# A second label for the contours

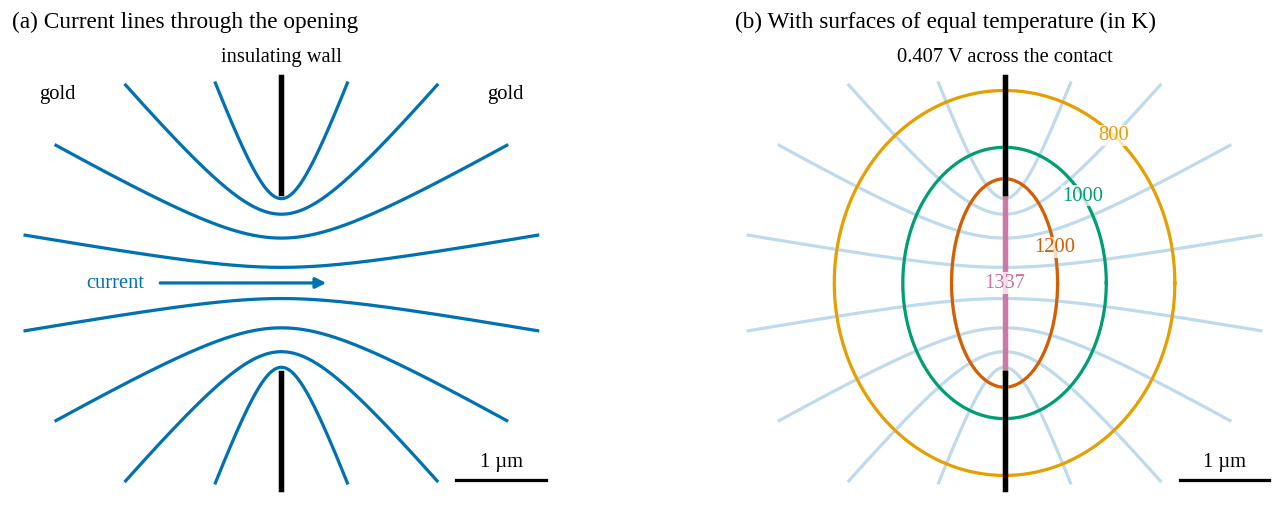

The model shows steady, diffusive current between gold leads held at 300 K far away, with resistivity proportional to temperature $T$. Each temperature contour in (b) also marks a constant value of another scalar on either side of the wall. Name it from the crossings with the pale blue lines. Then order the left and right halves of the 1000 K and 1200 K contours by it, highest first.

## Reasoning

**Current lines.** In (a), they give the direction of $-\nabla\phi$, where $\phi$ is the electric potential.

**Contours.** They cross these lines at right angles, so each half is an equipotential. Following the arrow downhill gives: left 1000, left 1200, right 1200, right 1000.

**Opening.** By symmetry, the pink surface has $\phi=0$ and no heat crosses it. Joule heat generated between it and a contour must leave through that contour. With the Wiedemann–Franz law, $\kappa=L\sigma T$ for thermal and electrical conductivities $\kappa,\sigma$, this gives $LT\,dT=-\phi\,d\phi$, hence

$$|\phi|=\sqrt{L(1337^2-T^2)}.$$

For $L=2.44\times10^{-8}\ \mathrm{V^2/K^2}$, the 1000 K halves differ by 0.277 V, 68% of the total. Use the scale bar to find where they meet the axis: that short stretch of gold takes two-thirds of the voltage.